Largest resolvable photon number in a silicon photomultiplier: a wrong attempt and its repair

Premises

A silicon photomultiplier sums the charges of avalanche cells wired in parallel. Let each detected photon fire a different cell once, with the whole pulse inside the integration gate and with no dark counts, cross-talk or afterpulses. The number k of fired cells then equals the number of detected photons. With the baseline subtracted, the recorded charge is

Q = kG + e + d₁ + … + dₖ.   (1)

G is the mean charge of one cell and hence the spacing of the peaks in the charge spectrum. The electronic noise e has standard deviation s₀. Each dᵢ, the deviation of one cell's charge from G, has standard deviation s₁ > 0. These random terms are taken to be Gaussian, of zero mean and mutually independent.

Events with the same k form a peak whose standard deviation σₖ we call its width. By convention, the peak counts as resolved while

G > cσₖ,   (2)

where c is a chosen positive factor. We require G > cs₀, so that the pedestal, k = 0, is resolved.

The example is a model array 6 mm square, with electronic noise s₀/G = 20 percent, cell spread s₁/G = 5 percent and an assumed c = 3.

The wrong attempt

The following three lines lead to a wrong answer.

(W1) Every cell has the same spread, so call each deviation d and write their sum as kd.

(W2) Then Q = kG + e + kd, and σₖ² = s₀² + k²s₁².

(W3) Criterion (2) becomes k < K′, with K′ = √[(G/c)² − s₀²]/s₁.

In the example K′ = 5.33, so the attempt wrongly names peak 5 as the last resolved one.

The symptom

Subtract the pedestal variance and call the remainder V(k) = σₖ² − s₀². Now divide the fired cells into two groups of m and n cells. The groups are independent, so their variances must add:

V(m + n) = V(m) + V(n).

Line (W2) fails this check, because (m + n)²s₁² exceeds m²s₁² + n²s₁² by 2mns₁². It gives four cells a variance of 16s₁² when they are counted together, 8s₁² when they are counted as two pairs, and 4s₁² when they are counted singly. The width of a peak cannot depend on how we group the cells on paper.

The same check applies to fitted peak widths. Additivity makes V(k)/k constant for k ≥ 1, whereas the attempt makes it rise in proportion to k. The pedestal and the first peak cannot expose the slip, since k² = k at k = 0 and k = 1.

The faulty line

The fault is in (W1): equal standard deviations do not imply equal deviations. Let ρ be the correlation coefficient between any two different cells. Squaring d₁ + … + dₖ gives k squares, each with mean s₁², and k(k − 1) cross terms, each with mean ρs₁². Adding the independent electronic noise gives

σₖ² = s₀² + ks₁² + k(k − 1)ρs₁².   (3)

Using one d for all cells sets ρ = 1, which turns (3) into (W2). The attempt thus describes a gain fluctuation common to all cells, contrary to the premise of independence.

The mended derivation

Independent cells have ρ = 0, so

σₖ² = s₀² + ks₁².   (4)

The cells' contribution to the width grows as √k, where the attempt had k. Squaring (2) and inserting (4) gives s₀² + ks₁² < (G/c)², or

k < K, with K = [(G/c)² − s₀²]/s₁².   (5)

Since the inequality is strict, the last resolved peak is the largest integer below K.

Equation (3) also covers deviations that are fixed properties of the N cells, with the light choosing k cells uniformly at random. If G is the array mean, the N deviations sum to zero. Squaring that sum gives Ns₁² + N(N − 1)ρs₁² = 0, so ρ = −1/(N − 1). The term ks₁² in (4) is then multiplied by (N − k)/(N − 1).

The size of the error

Equation (5) gives K = 28.4, so the last resolved peak of the model array is k = 28. The attempt's 5 is too small by a factor of 5.6. Comparing (W3) with (5) shows that K′ = √K: the slip returns the square root of the correct bound.

The widths below are in units of G, to be compared with the limit 1/c = 0.333.

k = 1: wrong 0.206, correct 0.206
k = 5: wrong 0.320, correct 0.229
k = 6: wrong 0.361, correct 0.235
k = 28: wrong 1.41, correct 0.332
k = 29: wrong 1.46, correct 0.335

With an assumed cell pitch of 0.05 mm, the array has N = 14400 cells. Treating the deviations as fixed lowers the cell variance at k = 28 by 0.19 percent, and the first unresolved peak is still k = 29.

Finally, read the two results as specifications for resolving peak 28 at the same electronic noise. The attempt demands a cell spread below 0.952 percent, while (5) allows any spread below 5.04 percent. The slip makes the uniformity requirement too tight by a factor of √k = 5.29.

The correct bound K falls as 1/s₁² and the attempt's K′ only as 1/s₁, so on logarithmic axes they are straight lines that draw apart as the cells become more uniform. Both are plotted against the cell spread at fixed s₀/G = 20 percent and c = 3. The horizontal line at k = 28 meets them at the two specifications, 0.952 percent for the attempt and 5.04 percent for (5).

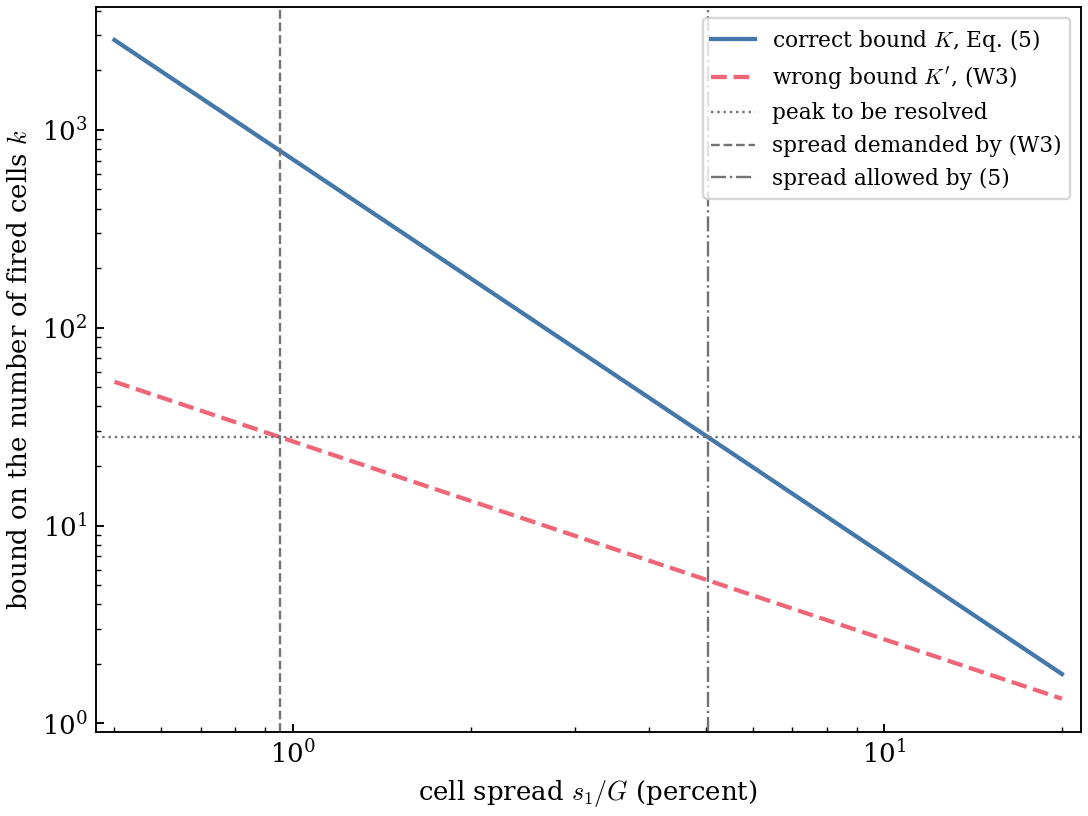

